# Separating surface and grain-boundary scattering in narrow cobalt lines

The excess resistivity of a narrow line is to be split into a surface part and a grain-boundary part. We infer both strengths from six lines of one height, derive the correlation between the two estimates, and use it to choose a further line.

## Model and data

Each line has a rectangular cross-section of width $w$ and height $h$, and $D$ is the mean spacing of grain boundaries along it. Define

$$x=\frac1w+\frac1h,\qquad y=\frac1D .$$

Thus $x$ is half the perimeter divided by the cross-sectional area, and $y$ is the number of boundaries per unit length. The premises are:

1. The two contributions add to the bulk resistivity $\rho_0$, so that line $i$ gives the reading
   $$\rho_i=\rho_0+Sx_i+Gy_i+e_i .$$
2. The surface strength $S$ and the grain-boundary strength $G$ are the same for all lines.
3. The values of $\rho_0$, $w_i$, $h$ and $D_i$ are known without error.
4. The reading errors $e_i$ are independent, with zero mean and a common standard deviation $\sigma$.

Resistivities are in Ω nm, with 10 Ω nm = 1 µΩ cm, so $S$ and $G$ are in Ω nm².

The table describes model cobalt lines of height $h$ = 40 nm, with $\sigma$ = 1.0 Ω nm. The values are made for this exercise and rounded as data are. We take an assumed bulk resistivity $\rho_0$ = 60 Ω nm. The inferred strengths therefore belong to the model and are not properties of real cobalt.

| $w$ (nm) | $D$ (nm) | $\rho$ (Ω nm) | $x$ (1/nm) | $y$ (1/nm) | $y/x$ |
|---|---|---|---|---|---|
| 20 | 20 | 105.6 | 0.0750 | 0.0500 | 0.667 |
| 25 | 24 | 96.9 | 0.0650 | 0.0417 | 0.641 |
| 30 | 28 | 94.0 | 0.0583 | 0.0357 | 0.612 |
| 40 | 35 | 86.7 | 0.0500 | 0.0286 | 0.571 |
| 60 | 46 | 82.6 | 0.0417 | 0.0217 | 0.522 |
| 100 | 62 | 76.5 | 0.0350 | 0.0161 | 0.461 |

## The least-squares estimates

Write $d_i=\rho_i-\rho_0$ for the excess resistivity and minimise

$$\chi^2=\frac1{\sigma^2}\sum_i\left(d_i-Sx_i-Gy_i\right)^2 .$$

We need five sums, taken about zero with no means subtracted:

$$A=\sum x_i^2,\quad B=\sum x_iy_i,\quad C=\sum y_i^2,\quad P=\sum x_id_i,\quad Q=\sum y_id_i .$$

Setting the derivatives of $\chi^2$ with respect to $S$ and $G$ to zero gives two equations for the estimates, which carry hats:

$$A\hat S+B\hat G=P,\qquad B\hat S+C\hat G=Q .$$

Provided that $\Delta=AC-B^2$ is not zero, their solution is

$$\hat S=\frac{CP-BQ}{\Delta},\qquad \hat G=\frac{AQ-BP}{\Delta}. \tag{1}$$

## How reading errors carry through

Equation (1) is linear in the data: $\hat S=\sum a_id_i$ and $\hat G=\sum b_id_i$, with weights

$$a_i=\frac{Cx_i-By_i}{\Delta},\qquad b_i=\frac{Ay_i-Bx_i}{\Delta}. \tag{2}$$

The definitions of the sums give $\sum a_ix_i=\sum b_iy_i=1$ and $\sum a_iy_i=\sum b_ix_i=0$. Inserting $d_i=Sx_i+Gy_i+e_i$ then leaves

$$\hat S-S=\sum a_ie_i,\qquad \hat G-G=\sum b_ie_i .$$

Both estimates are unbiased, because each $e_i$ has zero mean. By premise 4, the mean of $e_ie_j$ is $\sigma^2$ for $i=j$ and zero otherwise. Hence

$$\operatorname{var}\hat S=\sigma^2\sum a_i^2=\sigma^2\,\frac{C^2A-2CB^2+B^2C}{\Delta^2}=\frac{\sigma^2C}{\Delta},$$

$$\operatorname{var}\hat G=\sigma^2\sum b_i^2=\sigma^2\,\frac{A^2C-2AB^2+B^2A}{\Delta^2}=\frac{\sigma^2A}{\Delta},$$

$$\operatorname{cov}(\hat S,\hat G)=\sigma^2\sum a_ib_i=\sigma^2\,\frac{B^3-ABC}{\Delta^2}=-\frac{\sigma^2B}{\Delta}.$$

Dividing the covariance by the two standard deviations gives the correlation coefficient

$$\boxed{\,r=\operatorname{corr}(\hat S,\hat G)=-\frac{\sum x_iy_i}{\sqrt{\sum x_i^2\,\sum y_i^2}}\,} \tag{3}$$

All $x_i$ and $y_i$ are positive, so $r$ is negative: over repeated sets of readings, an overestimate of $S$ tends to come with an underestimate of $G$. Neither $\sigma$ nor the readings appear in (3), so $r$ can be calculated from the dimensions and grain sizes before any resistance is measured.

To find the cost of fitting both strengths, suppose that $G$ were known. Minimising $\chi^2$ would give $\hat S=\sum x_i(d_i-Gy_i)/A$, with variance $\sigma^2/A$. Likewise, with $S$ known, $\hat G$ would have variance $\sigma^2/C$. Since $\Delta=AC(1-r^2)$, the joint fit has

$$\operatorname{var}\hat S=\frac{\sigma^2}{A}\,\frac1{1-r^2},\qquad \operatorname{var}\hat G=\frac{\sigma^2}{C}\,\frac1{1-r^2}. \tag{4}$$

Each variance is inflated by the same factor $1/(1-r^2)$ relative to the fit in which the other strength is known.

## Solving for the six lines

The tabulated widths, grain sizes and readings give

- $A$ = 0.0187139 nm⁻², $B$ = 0.0114406 nm⁻², $C$ = 0.00706068 nm⁻²;
- $P$ = 10.6560 Ω, $Q$ = 6.55208 Ω.

With ± denoting one standard deviation, (1) and (4) yield

$\hat S$ = (224 ± 75) Ω nm² and $\hat G$ = (565 ± 123) Ω nm².

The minimum of $\chi^2$ is 3.9. Under the premises its expected value is the number of readings minus the number of fitted parameters, here 4.

Equation (3) gives $r$ = -0.9953, so the variances are inflated by a factor of 106 and the standard deviations by 10.3. With the other strength known, the uncertainty would have been 7.3 Ω nm² for $S$ and 12 Ω nm² for $G$. In the joint fit, readings good to 1.3 % or better leave $\hat S$ uncertain by 34 %.

## Predicting another line

For a line with coordinates $x_*$ and $y_*$, the fitted resistivity is $\hat\rho_*=\rho_0+\hat Sx_*+\hat Gy_*$. Its variance contains the covariance as a negative cross term:

$$\operatorname{var}\hat\rho_*=\frac{\sigma^2}{\Delta}\left(Cx_*^2-2Bx_*y_*+Ay_*^2\right). \tag{5}$$

Take $w$ = 22 nm and $D$ = 22 nm at the same height. The surface part is (15.8 ± 5.3) Ω nm, and the grain-boundary part is (25.7 ± 5.6) Ω nm. The total from (5), including $\rho_0$, is (101.5 ± 0.6) Ω nm, which is better determined than either part.

Dropping the cross term would give an uncertainty of 7.7 Ω nm, too large by a factor of 13. To pass the fit on to a resistance model, one must therefore supply $r$ together with the two standard deviations.

## Errors in the known quantities

Two departures from premise 3 follow from the same equations. First, if the value used for $\rho_0$ is too high by $\delta$, every $d_i$ falls by $\delta$. The weights (2) give the shifts

$$\delta\hat S=-\delta\,\frac{C\sum x_i-B\sum y_i}{\Delta},\qquad \delta\hat G=-\delta\,\frac{A\sum y_i-B\sum x_i}{\Delta}. \tag{6}$$

For $\delta$ = 1 Ω nm, $\hat S$ changes by -62 Ω nm² and $\hat G$ by 73 Ω nm². For these six lines, an overestimate of $\rho_0$ thus lowers the surface strength and raises the grain-boundary strength. This bias is not included in (4).

Second, if every grain size is reported as $k$ times its true value, $B$ and $Q$ are divided by $k$, and $C$ and $\Delta$ by $k^2$. Then $\hat G$ is multiplied by $k$, while $\hat S$ and $r$ are unchanged.

## Choosing a further line

Measuring $n$ independent copies of every line multiplies $A$, $B$ and $C$ by $n$. This divides the variances by $n$ but changes neither $r$ nor the shifts (6). To see what controls $r$, use Lagrange's identity:

$$1-r^2=\frac{\Delta}{AC}=\frac1{AC}\sum_{i<j}x_i^2x_j^2\left(\frac{y_i}{x_i}-\frac{y_j}{x_j}\right)^2. \tag{7}$$

The separation of the strengths rests on differences in $y/x$. If all ratios are equal, that is, if $D\propto wh/(w+h)$, then $\Delta=0$ and the data fix a single combination of $S$ and $G$. In our table $x$ and $y$ fall together as the width grows, by factors of 2.14 and 3.10, so $y/x$ changes by a factor of just 1.45.

Equation (7) thus points to a line with a different ratio, such as a narrow line with coarse grains. A seventh reading, also made for the exercise and subject to the same premises, is $\rho$ = 84.4 Ω nm at $w$ = 20 nm and $D$ = 60 nm, where $y/x$ = 0.222. Adding its terms to the five sums gives:

| Quantity | Six lines | Seven lines |
|---|---|---|
| $\hat S$ (Ω nm²) | 224 ± 75 | 189 ± 20 |
| $\hat G$ (Ω nm²) | 565 ± 123 | 622 ± 37 |
| $r$ | -0.9953 | -0.9496 |
| $1/(1-r^2)$ | 106 | 10.2 |
| $\delta\hat S$ from (6) (Ω nm²) | -62 | -15 |
| $\delta\hat G$ from (6) (Ω nm²) | 73 | -3 |

The one coarse-grained line reduces both variances and both shifts in magnitude. It divides the variance of $\hat S$ by 13.6, a reduction that would take 14 copies of the original six-line set to reach by repetition.

The grain size $D$ of the seventh line is varied in the plot, which shows the standard deviations of $\hat S$ and $\hat G$ in the seven-line fit at fixed $w$ = 20 nm, $h$ = 40 nm and $\sigma$ = 1.0 Ω nm. Near $D$ = 22 nm, where the new ratio $y/x$ lies among those of the other lines, the curves peak at the six-line values of 75 and 123 Ω nm². Both fall steeply for finer or coarser grains, and the chosen $D$ = 60 nm already gives most of the reduction available in the range shown.

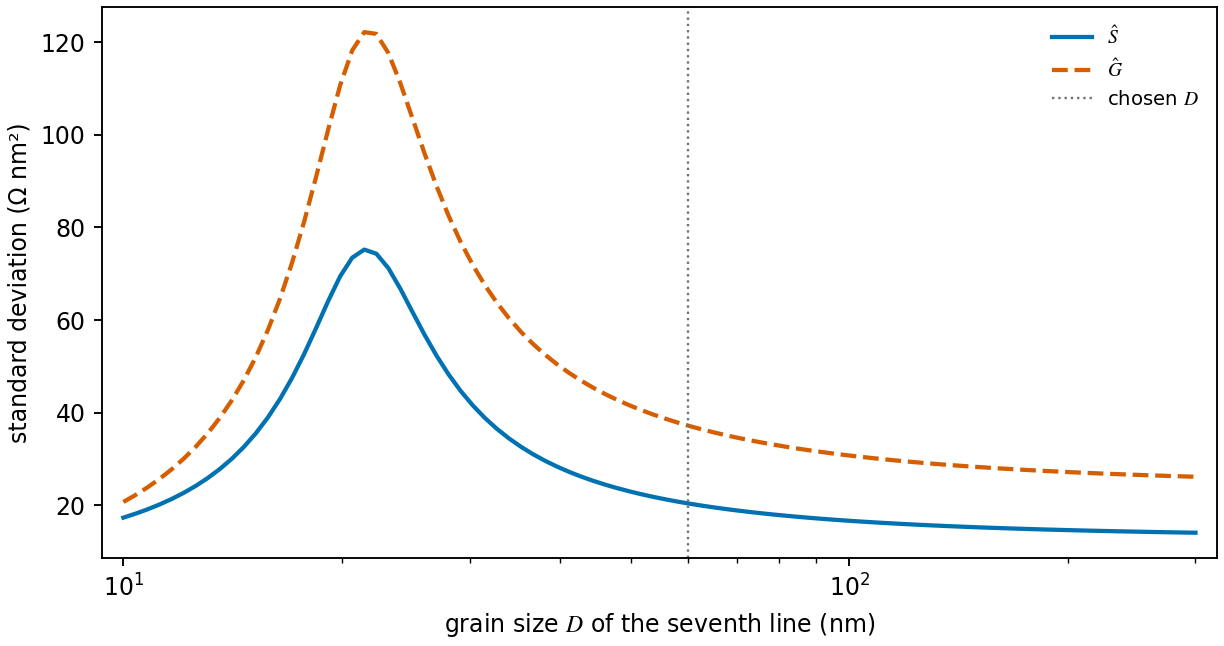

